# Radiation loss in the steady-state absolute method: solution key

## Question

A straight bar of length $L$, cross-sectional area $A$ and perimeter $P$ is mounted in vacuum. A heater delivers the power $Q$ to the end $x=0$. The end $x=L$ is held at the ambient temperature $T$. The hot end settles at $T+\Delta T$, with $\Delta T>0$. An experimenter who ignores the side loss reports the apparent conductivity

$$k_{\rm app}=\frac{QL}{A\,\Delta T}.$$

(a) Linearise the radiative loss and find the loss coefficient $h$. (3 marks)

(b) Derive the differential equation for the temperature along the bar. (3 marks)

(c) Solve it and find $k_{\rm app}$. (5 marks)

(d) Check the energy balance of the whole bar. (2 marks)

(e) Find the correction for small loss, its sign and its dependence on $T$ and $L$. (5 marks)

(f) Explain the factor $1/3$ by integrating the heat flow. (3 marks)

(g) Show how the true conductivity $k$ follows from $k_{\rm app}$. (3 marks)

(h) Find bounds on $k_{\rm app}$ for the full fourth-power radiation law. (5 marks)

(i) Evaluate the correction for a wire of a model wiring metal, with diameter 0.5 mm and length 60 mm, in vacuum at $T$ = 400 K. The readings are $Q$ = 3 mW and $\Delta T$ = 5 K. The emissivity is assumed to be 0.1. (4 marks)

## Premises and conventions

1. The state is steady, and there is no heat source inside the bar.
2. The conductivity $k$, the emissivity $\varepsilon$, $A$ and $P$ are constant along the bar and over the temperature interval from $T$ to $T+\Delta T$.
3. The temperature is uniform over each cross-section. It is written $T+\theta(x)$, so $\theta$ is the excess over ambient.
4. The cross-section is convex. The side surface is grey and diffuse, and exchanges radiation with an enclosure at temperature $T$ that irradiates it as a black body would. Radiation exchanged with the heater and the sink is left out of the model.
5. All of $Q$ enters the bar at $x=0$. Heater leads and the heater surface carry no heat away.
6. Heat flow is counted positive towards increasing $x$, that is, from heater to sink.

Parts (b) to (g) use the linearised loss of part (a). Part (h) removes that restriction.

## Solution

### (a) The loss coefficient

By the Stefan–Boltzmann law a side element at $T+\theta$ emits $\varepsilon\sigma(T+\theta)^4$ per unit area. By Kirchhoff's law a grey, diffuse surface has an absorptivity equal to its emissivity, so it absorbs $\varepsilon\sigma T^4$. The net loss per unit area is

$$w(\theta)=\varepsilon\sigma\left[(T+\theta)^4-T^4\right].$$

Expanding the fourth power gives

$$w(\theta)=\varepsilon\sigma\left(4T^3\theta+6T^2\theta^2+4T\theta^3+\theta^4\right),$$

and taking out the first term gives

$$w(\theta)=4\varepsilon\sigma T^3\,\theta\left[1+\frac{3}{2}\frac{\theta}{T}+\left(\frac{\theta}{T}\right)^2+\frac14\left(\frac{\theta}{T}\right)^3\right].$$

For $\theta/T\to0$ the bracket tends to 1. To first order in $\theta$, therefore,

$$w=h\theta,\qquad h=4\varepsilon\sigma T^3 .$$

### (b) Energy balance of a slice

By Fourier's law the heat flow through the cross-section at $x$ is

$$q(x)=-kA\,\frac{d\theta}{dx}.$$

Consider the slice between $x$ and $x+dx$. Heat $q(x)$ enters it and heat $q(x+dx)$ leaves it along the bar. Its side surface has area $P\,dx$ and loses $hP\theta\,dx$. In the steady state the slice stores no heat, so

$$q(x)-q(x+dx)-hP\theta\,dx=0 .$$

Division by $dx$ and the limit $dx\to0$ give

$$\frac{dq}{dx}=-hP\theta .$$

Inserting Fourier's law with constant $kA$ yields

$$\frac{d^2\theta}{dx^2}=m^2\theta,\qquad m^2=\frac{hP}{kA}.$$

The quantity $m$ is an inverse length, so $mL$ is a pure number.

The boundary conditions follow from the arrangement. The heater fixes the flow at one end, and the sink fixes the temperature at the other:

$$-kA\,\theta'(0)=Q,\qquad \theta(L)=0 .$$

### (c) Temperature profile and apparent conductivity

The equation is linear, of second order and has constant coefficients. Two independent solutions are $\sinh[m(L-x)]$ and $\cosh[m(L-x)]$, so the general solution is

$$\theta(x)=C_1\sinh[m(L-x)]+C_2\cosh[m(L-x)] .$$

At $x=L$ the first term vanishes and the second equals $C_2$. The sink condition therefore requires $C_2=0$. Differentiation of the remaining term gives

$$\theta'(x)=-C_1m\cosh[m(L-x)],$$

and the heater condition becomes

$$kA\,C_1m\cosh(mL)=Q .$$

Solving for $C_1$ gives the profile

$$\theta(x)=\frac{Q}{kAm}\,\frac{\sinh[m(L-x)]}{\cosh(mL)} .$$

The measured temperature difference is the value at the hot end:

$$\Delta T=\theta(0)=\frac{Q}{kAm}\tanh(mL) .$$

Inserting it in the definition of the apparent conductivity gives

$$\boxed{\,k_{\rm app}=\frac{QL}{A\,\Delta T}=k\,\frac{mL}{\tanh(mL)}\,}$$

### (d) Energy balance of the whole bar

The heat arriving at the sink is

$$q(L)=-kA\,\theta'(L)=\frac{Q}{\cosh(mL)} .$$

The heat lost through the side is

$$hP\int_0^L\theta\,dx=\frac{hP\,Q}{kAm\cosh(mL)}\cdot\frac{\cosh(mL)-1}{m} .$$

Because $hP=kAm^2$, the prefactors cancel and

$$hP\int_0^L\theta\,dx=Q\left[1-\frac{1}{\cosh(mL)}\right].$$

The side loss and the sink flow add up to $Q$, as the conservation of energy requires.

### (e) Small loss

Write $z=mL$ and $F(z)=z/\tanh z=z\cosh z/\sinh z$, so that $k_{\rm app}=kF(z)$. The power series of the hyperbolic functions give

$$z\cosh z-\sinh z=\sum_{n=1}^{\infty}\frac{2n}{(2n+1)!}\,z^{2n+1}=\frac{z^3}{3}+\frac{z^5}{30}+\dots$$

Division by $\sinh z=z+z^3/6+\dots$ yields

$$F(z)-1=\frac{z^2}{3}+O(z^4).$$

With $kz^2=km^2L^2=hPL^2/A$ the conductivity cancels from the leading correction:

$$\boxed{\,k_{\rm app}\simeq k+\frac{hPL^2}{3A}\qquad (mL\ll1)\,}$$

**Sign.** Every term of the series for $z\cosh z-\sinh z$ is positive when $z>0$. Hence $F(z)>1$, and the apparent conductivity is too high for every nonzero loss. Part of the heater power leaves through the side before it has crossed the full length, yet the simple formula credits all of it with doing so.

**Upper bound.** Consider the difference

$$\left(1+\frac{z^2}{3}\right)\sinh z-z\cosh z .$$

For $n\ge1$ its coefficient of $z^{2n+1}$ is

$$\frac{1}{(2n+1)!}+\frac{1}{3(2n-1)!}-\frac{1}{(2n)!}=\frac{4n(n-1)}{3(2n+1)!},$$

and the coefficient of $z$ is $1-1=0$. No coefficient is negative, and those with $n\ge2$ are positive. Division by $\sinh z>0$ gives

$$1<F(z)<1+\frac{z^2}{3}\qquad(z>0).$$

The first-order formula thus overstates the error.

**Dependence on temperature and length.** Inserting $h=4\varepsilon\sigma T^3$ gives

$$k_{\rm app}-k\simeq\frac{4\varepsilon\sigma P}{3A}\,T^3L^2 .$$

At fixed $\varepsilon$, $P$ and $A$ the error grows as $T^3L^2$. The relative error $(k_{\rm app}-k)/k$ follows the same law if $k$ is also held fixed. For a round wire of diameter $d$ the ratio $P/A$ is $4/d$, so

$$k_{\rm app}-k\simeq\frac{16\,\varepsilon\sigma T^3L^2}{3d} .$$

A thinner wire has a larger error, in inverse proportion to its diameter.

**Large loss.** The identity

$$F(z)-z=\frac{2z}{e^{2z}-1}$$

shows that $F(z)-z\to0$ for $z\to\infty$. In that limit $k_{\rm app}$ approaches $kmL=L\sqrt{hPk/A}$, which grows as $T^{3/2}L$ at fixed $k$, $\varepsilon$, $P$ and $A$. The law $T^3L^2$ therefore belongs to small $mL$.

The plot below shows the ratio $k_{\rm app}/k=F(mL)$ for the linearised loss, together with the first-order formula $1+(mL)^2/3$ and the large-loss limit $mL$. The full result follows the first-order curve at small $mL$, then falls below it and approaches the straight line from above.

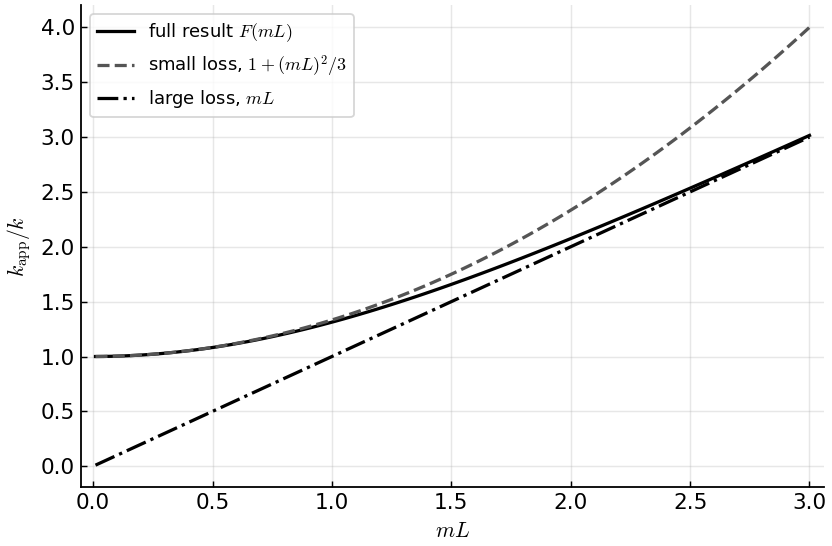

### (f) Origin of the factor 1/3

Integrating the slice balance from the heater to $x$ gives the local heat flow

$$q(x)=Q-hP\int_0^x\theta(x')\,dx' .$$

Fourier's law, integrated over the bar, gives $kA\,\Delta T=\int_0^Lq\,dx$. In the resulting double integral the loss at $x'$ reduces the flow at all positions from $x'$ to $L$, a stretch of length $L-x'$. Exchanging the order of integration therefore gives

$$kA\,\Delta T=QL-hP\int_0^L(L-x)\,\theta(x)\,dx .$$

Division by $A\,\Delta T$ and rearrangement yield

$$k_{\rm app}=k+\frac{hP}{A\,\Delta T}\int_0^L(L-x)\,\theta(x)\,dx .$$

Each loss is weighted by the distance that the lost heat would still have had to travel. By part (c), $\theta/\Delta T=\sinh[m(L-x)]/\sinh(mL)$, which tends to the straight line $1-x/L$ as $mL\to0$. The integral then becomes

$$\int_0^L(L-x)\left(1-\frac{x}{L}\right)dx=\frac1L\int_0^L(L-x)^2dx=\frac{L^2}{3},$$

which reproduces the correction of part (e).

### (g) From the apparent to the true conductivity

Define $B=hPL^2/A$, which contains no unknown once $\varepsilon$ is given. Since $z^2=B/k$, the result of part (c) can be written

$$\frac{k_{\rm app}}{B}=\frac{1}{z\tanh z},\qquad k=\frac{B}{z^2}.$$

For $z>0$ both $z$ and $\tanh z$ are positive and increase with $z$. The right-hand side of the first equation therefore decreases steadily, from infinity at $z\to0$ to zero at $z\to\infty$. Each positive $k_{\rm app}$ thus belongs to one value of $z$, and hence to one value of $k$.

For small loss the first-order estimate is

$$k_1=k_{\rm app}-\frac{B}{3}.$$

The upper bound of part (e) reads $k_{\rm app}<k+B/3$, so $k_1<k$. The first-order correction subtracts slightly too much.

### (h) Bounds for the full radiation law

With the loss $w(\theta)$ of part (a), the balance of part (b) becomes

$$\theta''=\frac{P}{kA}\,w(\theta),\qquad \theta(0)=\Delta T,\quad\theta(L)=0 .$$

**Range of the excess temperature.** Suppose $\theta$ were negative somewhere. It would then have a negative minimum inside the bar, where $\theta''\ge0$. But $w$ has the sign of $\theta$, so $\theta''<0$ there, a contradiction. Hence $\theta\ge0$ and $\theta''\ge0$. The profile is convex and lies on or below the straight line joining its end values, so $0\le\theta\le\Delta T$.

**Bounds on the loss.** With $u=\Delta T/T$ the bracket in part (a) lies between 1 and

$$c=1+\frac32u+u^2+\frac14u^3,$$

so that $h\theta\le w(\theta)\le ch\theta$.

**Comparison.** Let $\theta_1$ solve the linear problem with coefficient $h$ and the same $k$ and $\Delta T$. The difference $D=\theta-\theta_1$ vanishes at both ends, and it satisfies

$$D''=\frac{P}{kA}\left[w(\theta)-h\theta_1\right]\ge m^2D .$$

If $D$ were positive somewhere, its largest value would lie inside the bar. There $D''\le0$, in contradiction to $D''\ge m^2D>0$. Hence $D\le0$ throughout, and since $D(0)=0$, also $D'(0)\le0$. The profile $\theta$ therefore falls at least as steeply at the heater as $\theta_1$ does. Because $Q=-kA\theta'(0)$, the full law needs at least as much heater power as the linear law with $h$.

Now let $\theta_2$ solve the linear problem with coefficient $ch$. The difference $\theta_2-\theta$ also vanishes at both ends, and from $w(\theta)\le ch\theta$ it satisfies

$$(\theta_2-\theta)''\ge cm^2(\theta_2-\theta).$$

The same argument shows that the full law needs at most as much power as the linear law with $ch$. At equal $\Delta T$, the apparent conductivity is proportional to the power, so

$$\boxed{\,kF(mL)\le k_{\rm app}\le kF(\sqrt c\,mL)\,}$$

**Consequence for the corrected value.** At fixed $B$, a larger $k$ means a smaller $z$, and by part (g) a larger $k_{\rm app}$. For a given reading $k_{\rm app}$, the true $k$ therefore lies between the value found by the method of part (g) with $cB$ in place of $B$ (lower limit) and the value found with $B$ itself (upper limit).

### (i) Numerical illustration

The wire has $A=\pi d^2/4$ and $P=\pi d$. The readings give

$$k_{\rm app}=\frac{QL}{A\,\Delta T},$$

which equals 183.3 W/(m K).

With the assumed emissivity, the loss coefficient $h=4\varepsilon\sigma T^3$ is 1.45 W/(m² K), and $B=hPL^2/A$ is 41.81 W/(m K).

The first-order correction $B/3$ is 13.94 W/(m K), which leaves

$k_1$ = 169.4 W/(m K).

Solving $1/(z\tanh z)=k_{\rm app}/B$ gives $z=mL$ = 0.4964, and then $k=B/z^2$ is

**$k$ = 169.6 W/(m K).**

As part (g) requires, $k_1$ lies below this value. The uncorrected result is too high by 8.1 percent. By part (d) the side loss is 0.335 mW out of the 3 mW supplied.

For the full radiation law, $c$ = 1.0189. Repeating the solution with $cB$ gives the lower limit 169.4 W/(m K), while the value of $k$ above is the upper limit. These figures describe the model wire with its assumed emissivity.